# From which oxygen pressure is a thin, strained SiO₂ film favoured over bare silicon?

## Question

I am looking at a uniform SiO₂ film, 1 nm thick, on Si(100) at 900 °C. It is under a biaxial in-plane stress of 0.3 GPa. For the bulk solids I would say that oxide is favoured once the oxygen pressure exceeds the value $p_1$ at which Si, SiO₂ and O₂ coexist. For the film I also have to pay for stress and for a changed set of surfaces.

How do these two terms shift the threshold pressure? I am unsure about two points:

1. Is the elastic energy per volume $s^2/Y$ or $s^2/(2Y)$, with $s$ the stress and $Y$ the biaxial modulus?
2. Is the pressure above which the film beats the bare surface also the pressure above which the film gains by growing thicker?

## Answer

The film of thickness $h$ has a lower Gibbs energy than the bare surface when

$$
p_{\mathrm{O_2}}>p^*(h)=p_1\exp\left\{\frac{V}{RT}\left[\frac{\Delta\gamma}{h}+\frac{s^2}{Y}\right]\right\}.
$$

Here $V$ is the molar volume of the oxide and $\Delta\gamma$ is the net surface and interface energy added per area. The elastic term is $s^2/Y$, without a factor one half. The answer to your second point is no, unless $\Delta\gamma=0$. The derivation follows.

### Premises and conventions

**Surroundings.** Temperature $T$ and total pressure $P$ are fixed. The gas is an ideal mixture of O₂ and argon, so $p_{\mathrm{O_2}}$ can change while argon makes up the rest of $P$. The gas reservoir is so large that forming the film leaves $p_{\mathrm{O_2}}$ unchanged. Oxygen is the only species exchanged between gas and solid.

**The two states.** State A is a flat silicon surface that carries no oxygen. State B is the same wafer covered by a uniform oxide film, formed by

$$
\mathrm{Si+O_2\rightarrow SiO_2}.
$$

One mole of oxide therefore takes up one mole of O₂. The film contains $n$ moles of SiO₂ per area of wafer.

**Thickness.** $V$ is the molar volume of the oxide at $T$ and $P$ without additional stress. The thickness is defined by the amount of oxide,

$$
h=nV .
$$

With this definition, $h$ is also the unstressed oxide volume per area of wafer.

**Stress.** $s$ is the in-plane stress in excess of the hydrostatic value $-P$, equal in both in-plane directions. The excess stress normal to the film is zero. The oxide is isotropic and linearly elastic, with Young's modulus $E$, Poisson's ratio $\nu$ and small strains. It does not flow while the two states are compared.

**Surfaces.** $\Delta\gamma$ is what remains of the Gibbs energy difference per area after the bulk phases and the elastic energy have been counted. When the two faces of the film contribute separately,

$$
\Delta\gamma=\gamma_{\mathrm{ox}}+\gamma_{\mathrm{int}}-\gamma_{\mathrm{Si}},
$$

with the oxide surface, the oxide–silicon interface and the bare silicon surface in this order. All three are taken per area of wafer, the first two at the strain of the film.

All oxygen in the film is counted in $n$, and any further silicon at the interface is counted at the chemical potential of bulk silicon. State B has a fixed composition, so its Gibbs energy at given $T$ and $P$ does not depend on $p_{\mathrm{O_2}}$. Neither does $\Delta\gamma$.

### Step 1: the chemical driving force

Let $\mu_{\mathrm{ox}}$ and $\mu_{\mathrm{Si}}$ be the molar Gibbs energies of unstressed bulk oxide and bulk silicon at $T$ and $P$. Forming one mole of unstressed oxide changes the Gibbs energy of solids and gas together by

$$
\Delta G_{\mathrm{chem}}=\mu_{\mathrm{ox}}-\mu_{\mathrm{Si}}-\mu_{\mathrm{O_2}}(p_{\mathrm{O_2}}).
$$

The last term enters with a minus sign because the gas loses one mole of O₂.

At the bulk coexistence pressure $p_1$ this change is zero:

$$
\mu_{\mathrm{ox}}-\mu_{\mathrm{Si}}=\mu_{\mathrm{O_2}}(p_1).
$$

Here $p_1$ refers to the same form of SiO₂ as the film, at the same $T$ and $P$. Inserting this condition gives

$$
\Delta G_{\mathrm{chem}}=\mu_{\mathrm{O_2}}(p_1)-\mu_{\mathrm{O_2}}(p_{\mathrm{O_2}}).
$$

In an ideal gas mixture at fixed temperature, $d\mu_{\mathrm{O_2}}=RT\,dp/p$. Integration from $p_1$ to $p_{\mathrm{O_2}}$ yields

$$
\Delta G_{\mathrm{chem}}=-RT\int_{p_1}^{p_{\mathrm{O_2}}}\frac{dp}{p}
=-RT\ln\frac{p_{\mathrm{O_2}}}{p_1}.
$$

The standard Gibbs energy of formation is contained in $p_1$ and needs no separate term.

### Step 2: the elastic energy of the film

Start from oxide under the hydrostatic pressure $P$ and build up the excess stress $\sigma_{ij}$ reversibly. Per unstressed volume, the Helmholtz energy changes by

$$
\int\sum_{ij}\left(-P\delta_{ij}+\sigma_{ij}\right)d\varepsilon_{ij}.
$$

The Gibbs energy contains the additional term $P\sum_i\varepsilon_{ii}$, which cancels the part with $P$. What remains is the work of the excess stress,

$$
w=\int\sum_{ij}\sigma_{ij}\,d\varepsilon_{ij}.
$$

For $\sigma_{xx}=\sigma_{yy}=\sigma$ and $\sigma_{zz}=0$, Hooke's law gives the in-plane strain

$$
\varepsilon=\frac{\sigma-\nu\sigma}{E}=\frac{\sigma}{Y},
\qquad Y=\frac{E}{1-\nu}.
$$

Both in-plane directions contribute $\sigma\,d\varepsilon$. The normal direction contributes nothing, because its excess stress is zero although its strain changes. Hence

$$
w=\int_0^{s/Y}2Y\varepsilon\,d\varepsilon=\frac{s^2}{Y}.
$$

This settles your first point. The factor one half from the linear build-up of stress is cancelled by the two loaded directions. The result is even in $s$, so tension and compression of equal size cost the same elastic energy.

The unstressed oxide volume per area of wafer is $h$, so the film stores the elastic energy $hs^2/Y$ per area.

### Step 3: the elastic energy of the wafer

The film pulls or pushes on the wafer, which therefore stores energy too. Let the wafer have thickness $H\gg h$ and be free to bend with small deflection. To leading order in the strain, the film carries the force $sh$ per length. Force balance requires the wafer to carry the opposite force $N=-sh$, applied at its top face.

Measure $z$ from the middle of the wafer. The force $N$ and its moment $NH/2$ are carried by the linear stress profile

$$
\sigma_{\mathrm w}(z)=\frac{N}{H}\left(1+\frac{6z}{H}\right),
\qquad -\frac H2\le z\le\frac H2 .
$$

Its integral over $z$ is $N$, and the integral of $z\sigma_{\mathrm w}$ is $NH/2$, as required.

Silicon is cubic. For equal in-plane strains $\varepsilon$ on a (100) wafer, zero normal stress means

$$
2C_{12}\varepsilon+C_{11}\varepsilon_{zz}=0 .
$$

With $\varepsilon_{zz}=-2C_{12}\varepsilon/C_{11}$ the in-plane stress becomes

$$
\sigma_{\mathrm w}=(C_{11}+C_{12})\varepsilon+C_{12}\varepsilon_{zz}=M\varepsilon,
\qquad M=C_{11}+C_{12}-\frac{2C_{12}^2}{C_{11}} .
$$

The energy density is $\sigma_{\mathrm w}^2/M$ by the argument of Step 2. Integrating over the thickness gives

$$
\int_{-H/2}^{H/2}\frac{\sigma_{\mathrm w}^2}{M}\,dz=\frac{4N^2}{MH}=\frac{4s^2h^2}{MH}.
$$

Divided by the film energy $hs^2/Y$, this is

$$
r=\frac{4hY}{HM}.
$$

The ratio tends to zero as $H\to\infty$ at fixed $h$. From here on I use this thick-wafer limit, in which the elastic cost is that of the film.

### Step 4: adding up and solving for the pressure

Per area of wafer, the Gibbs energy of state B minus that of state A is

$$
\Delta g(h)=n\,\Delta G_{\mathrm{chem}}+\Delta\gamma+h\frac{s^2}{Y}.
$$

With $n=h/V$ and the result of Step 1,

$$
\Delta g(h)=-\frac{hRT}{V}\ln\frac{p_{\mathrm{O_2}}}{p_1}+\Delta\gamma+h\frac{s^2}{Y}.
$$

At fixed $T$ and $P$, the state with the lower Gibbs energy is favoured. The film is favoured when $\Delta g(h)<0$, that is, when

$$
\frac{hRT}{V}\ln\frac{p_{\mathrm{O_2}}}{p_1}>\Delta\gamma+h\frac{s^2}{Y}.
$$

The factor $hRT/V$ is positive, so dividing by it preserves the inequality:

$$
\ln\frac{p_{\mathrm{O_2}}}{p_1}>\frac{V}{RT}\left[\frac{\Delta\gamma}{h}+\frac{s^2}{Y}\right].
$$

The exponential function is increasing. Applying it to both sides gives the threshold $p^*(h)$ stated at the top.

The elastic term raises the threshold for either sign of $s$. The surface term raises it for $\Delta\gamma>0$ and lowers it for $\Delta\gamma<0$. The threshold lies below $p_1$ when

$$
\Delta\gamma<-\frac{hs^2}{Y}.
$$

### Step 5: being favoured and growing thicker

The threshold compares one given film with the bare surface. Growth compares the film with a slightly thicker one. To treat growth, assume in addition that $\Delta\gamma$ and $s$ do not depend on $h$. Then

$$
\frac{\partial\Delta g}{\partial h}=-\frac{RT}{V}\ln\frac{p_{\mathrm{O_2}}}{p_1}+\frac{s^2}{Y}.
$$

Thickening lowers the Gibbs energy when this derivative is negative, which means

$$
p_{\mathrm{O_2}}>p_\infty=p_1\exp\left(\frac{Vs^2}{RTY}\right).
$$

The surface energy has dropped out because, under this assumption, thickening the film leaves $\Delta\gamma$ unchanged. The two pressures are related by

$$
p^*(h)=p_\infty\exp\left(\frac{V\Delta\gamma}{hRT}\right).
$$

They coincide for $\Delta\gamma=0$ and approach each other as $h\to\infty$. Otherwise there is a pressure window between them:

| Sign of $\Delta\gamma$ | Window | Film against bare surface | Film lowers its Gibbs energy by |
|---|---|---|---|
| positive | $p_\infty<p_{\mathrm{O_2}}<p^*(h)$ | bare surface favoured | thickening |
| negative | $p^*(h)<p_{\mathrm{O_2}}<p_\infty$ | film favoured | thinning |

At the threshold itself, $\Delta g(h)=0$ and the slope is

$$
\left.\frac{\partial\Delta g}{\partial h}\right|_{p^*(h)}=-\frac{\Delta\gamma}{h}.
$$

For negative $\Delta\gamma$, a film at its threshold can therefore lower its Gibbs energy by becoming thinner, within the thickness range where $\Delta\gamma$ and $s$ are constant. The threshold $p^*(h)$ does not by itself make $h$ an equilibrium thickness.

### Numerical illustration

Take your film with $h=$ 1 nm and $s=$ 0.3 GPa at 900 °C, which is $T=$ 1173.15 K. The following parameters are assumed, so the results belong to this model:

| Assumed quantity | Value |
|---|---|
| molar volume $V$ | 27 cm³/mol |
| biaxial modulus $Y$ | 90 GPa |
| oxide surface $\gamma_{\mathrm{ox}}$ | 0.3 J/m² |
| oxide–silicon interface $\gamma_{\mathrm{int}}$ | 0.6 J/m² |
| bare silicon surface $\gamma_{\mathrm{Si}}$ | 1.4 J/m² |
| wafer thickness $H$ | 0.5 mm |

First, the thick-wafer limit. The compiled values $C_{11}=$ 165.64 GPa and $C_{12}=$ 63.94 GPa for silicon (Oses 2018, temperature not stated) are assumed to hold at the film temperature. They give $M=$ 180 GPa and $r=$ 4.0 × 10⁻⁶. The wafer's share of the elastic energy can be dropped at the precision quoted here.

The net surface energy is $\Delta\gamma=$ −0.500 J/m². The two parts of the exponent are

- surface and interface: $V\Delta\gamma/(hRT)=$ −1.38
- stress: $Vs^2/(YRT)=$ 0.00277

The stress part is less than a hundredth of the surface part in magnitude. By itself, stress would raise the threshold by 0.28 %. Together the two parts give

$$
\frac{p^*(h)}{p_1}=\exp\left\{\frac{V}{RT}\left[\frac{\Delta\gamma}{h}+\frac{s^2}{Y}\right]\right\},
$$

with the value **0.251**. In this model the threshold lies below the bulk coexistence pressure, because the film replaces a bare surface whose energy exceeds that of the oxide surface and the interface together. For the same $\Delta\gamma$ and $s$, the two contributions would cancel at $h=-\Delta\gamma\,Y/s^2=$ 500 nm, where the threshold equals $p_1$.

As the film gets thicker, the threshold rises towards $p_\infty$ for negative $\Delta\gamma$ and falls towards it for positive $\Delta\gamma$, so the pressure window between $p^*(h)$ and $p_\infty$ narrows in both cases. The curves show $p^*(h)/p_1$ for the value $\Delta\gamma=$ −0.500 J/m² found above and, for comparison, for an assumed 0.500 J/m², obtained by lowering $\gamma_{\mathrm{Si}}$. The temperature of 900 °C, the stress of 0.3 GPa, $V=$ 27 cm³/mol and $Y=$ 90 GPa are held fixed.

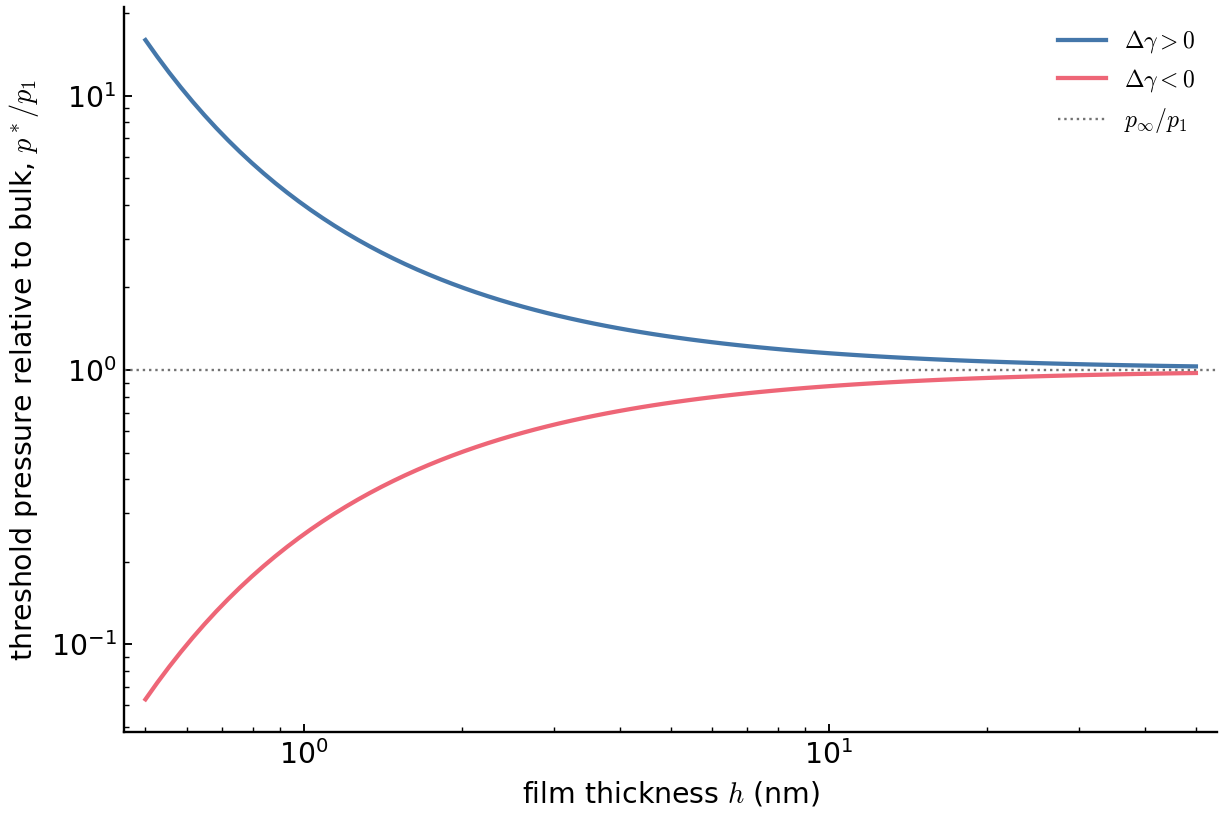

